\section*{Surface stress and the resonance of a silicon nitride beam, held and released}

\subsection*{Problem}

A silicon nitride beam of length $L=10\,\mu\mathrm{m}$, thickness $t=100\,\mathrm{nm}$ and uniform width $b$ is clamped at both ends while free of stress. Its model parameters are an assumed Young's modulus $E=250\,\mathrm{GPa}$ and an assumed density $\rho=3000\,\mathrm{kg\,m^{-3}}$. A treatment then gives the top and bottom faces the same surface stress
\begin{equation}
\tau=f+S\varepsilon ,
\end{equation}
with assumed values $f=0.1\,\mathrm{N\,m^{-1}}$ and $S=5\,\mathrm{N\,m^{-1}}$. Here $\varepsilon$ is the axial strain at the face, measured from the stress-free bulk, and positive $f$ is tensile. Later one end is cut free, which leaves a cantilever of the same length $L$.

Find the relative shift of the lowest flexural frequency caused by the treatment (a) for the cantilever and (b) for the beam held at both ends.

Premises: stress is uniaxial, deflections are small, and shear deformation, rotary inertia and axial inertia are omitted. The side faces carry no surface stress. The treatment adds no mass, and $E$, $\rho$, $L$, $b$ and $t$ keep their values.

\subsection*{Solution}

\paragraph{Force and moment in a section.}
Let $w(x,\theta)$ be the deflection at time $\theta$, with primes for $\partial/\partial x$, and let $z$ be the height above the midplane. The strain is $\varepsilon=\bar\varepsilon-zw''$ and the bulk stress is $E\varepsilon$. Adding bulk and faces gives the axial force
\begin{equation}
N=b(Et+2S)\bar\varepsilon+2bf .
\end{equation}
In the bending moment the equal contributions of $f$ on the two faces cancel, so that $M=Dw''$ with
\begin{equation}
D=\frac{Ebt^3}{12}+2Sb\left(\frac t2\right)^2=\frac{Ebt^3}{12}\left(1+\frac{6S}{Et}\right).
\end{equation}
Transverse force balance then reads
\begin{equation}
\rho bt\,\frac{\partial^2 w}{\partial\theta^2}=-Dw''''+Nw'' .
\end{equation}
The constant $f$ can therefore enter through $N$ alone.

\paragraph{(a) Cantilever.}
No axial force acts on the free end, and $N$ is uniform along the beam, so $N=0$ in every section. The bulk stress at the midplane is
\begin{equation}
E\bar\varepsilon=-\frac{2fE}{Et+2S}=-2.00\,\mathrm{MPa}.
\end{equation}
This compression balances the tension of the faces. The transverse load $2b(f+S\bar\varepsilon)w''$ from the curved faces is cancelled by the load $btE\bar\varepsilon\,w''$ from the compressed bulk.

The end conditions are $w=w'=0$ at the clamp and $w''=w'''=0$ at the free end. They contain no $f$ either, so a constant $f$ shifts no flexural frequency of the cantilever. The conditions give $\cos\beta_c\cosh\beta_c=-1$, with lowest root $\beta_c=1.875$. Before the treatment, a cantilever of this size has the frequency
\begin{equation}
\nu_c=\frac{\beta_c^2}{2\pi L^2}\sqrt{\frac{Et^2}{12\rho}}=1.47\,\mathrm{MHz}.
\end{equation}
Since $\omega\propto\sqrt D$, to first order in $S/(Et)$
\begin{equation}
\left(\frac{\Delta\omega}{\omega}\right)_c=\frac{3S}{Et}=0.0600\,\% ,
\end{equation}
or $0.885\,\mathrm{kHz}$, all of it due to $S$.

\paragraph{(b) Both ends held.}
The fixed distance between the clamps makes $\bar\varepsilon=0$ to first order in $w$. The bulk cannot contract, and the tension $N=2bf$ remains, with $N/b=0.200\,\mathrm{N\,m^{-1}}$. Define
\begin{equation}
n=\frac{NL^2}{D},\qquad \Omega=\omega L^2\sqrt{\frac{\rho bt}{D}} .
\end{equation}
With $\xi=x/L$ measured from midspan, the even modes are
\begin{equation}
w\propto\frac{\cosh p\xi}{\cosh(p/2)}-\frac{\cos q\xi}{\cos(q/2)},\qquad p^2-q^2=n,\quad pq=\Omega .
\end{equation}
They vanish at $\xi=\pm1/2$. Zero slope there requires
\begin{equation}
p\tanh\frac p2+q\tan\frac q2=0 .
\end{equation}
For $n=0$, $p=q=\beta$ and the lowest nonzero root is $\beta=4.730$. Put $T=\tanh(\beta/2)=-\tan(\beta/2)$. Near $n=0$, $d(p^2)=d\Omega+dn/2$ and $d(q^2)=d\Omega-dn/2$. Differentiating the slope condition gives
\begin{equation}
\left[T+\tfrac{\beta}{2}(1-T^2)\right]\left(d\Omega+\tfrac{dn}{2}\right)+\left[-T+\tfrac{\beta}{2}(1+T^2)\right]\left(d\Omega-\tfrac{dn}{2}\right)=0 ,
\end{equation}
and, with $\Omega=\beta^2$ at $n=0$,
\begin{equation}
\kappa\equiv\frac1\Omega\frac{d\Omega}{dn}=\frac{T(\beta T-2)}{2\beta^3}=0.01229.
\end{equation}
To first order in $f$ and $S$, $n=24fL^2/(Et^3)=0.960$, and
\begin{equation}
\left(\frac{\Delta\omega}{\omega}\right)_h=\frac{3S}{Et}+\frac{24\kappa fL^2}{Et^3}
=0.0600\,\%+1.18\,\%=1.24\,\% .
\end{equation}
The untreated frequency is $\nu_h=\beta^2\nu_c/\beta_c^2=9.38\,\mathrm{MHz}$, so the shift is $116\,\mathrm{kHz}$. Solving the slope condition numerically with the full $D$ gives $1.23\,\%$.

At what length does the constant stress $f$ begin to outweigh the surface stiffness $S$ in the held beam? The first-order shifts are plotted against $L$ for $t=100\,\mathrm{nm}$, $E=250\,\mathrm{GPa}$, $f=0.1\,\mathrm{N\,m^{-1}}$ and $S=5\,\mathrm{N\,m^{-1}}$. The part due to $f$ grows as $L^2$ and overtakes the constant part due to $S$, which is the whole shift of the cantilever, at $L=2.26\,\mu\mathrm{m}$.

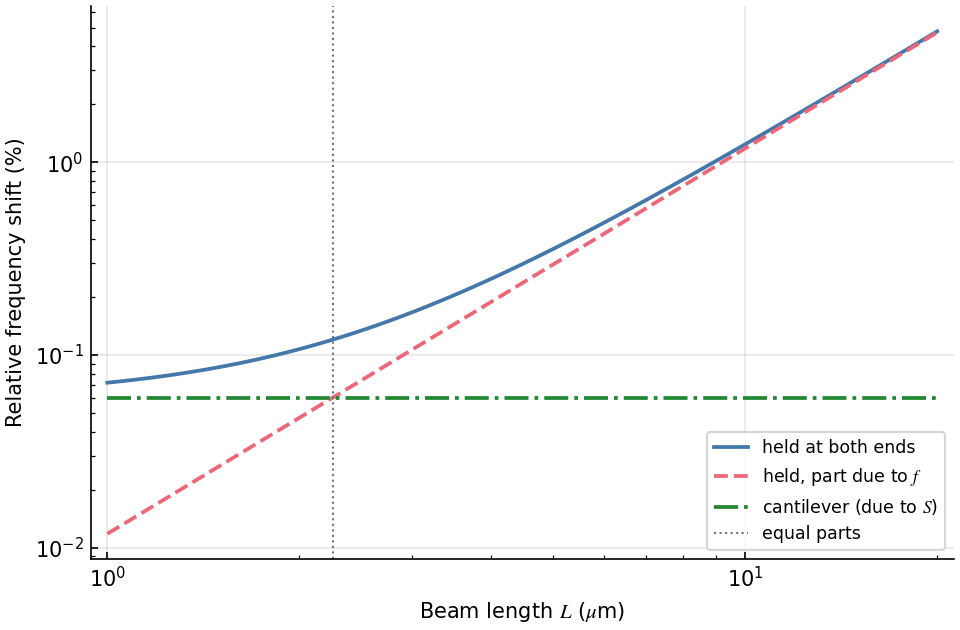

\paragraph{Result.}
The surface stiffness contributes the same relative shift in both cases. Subtracting the two shifts isolates the constant part of the surface stress:
\begin{equation}
f=\frac{Et^3}{24\kappa L^2}\left[\left(\frac{\Delta\omega}{\omega}\right)_h-\left(\frac{\Delta\omega}{\omega}\right)_c\right].
\end{equation}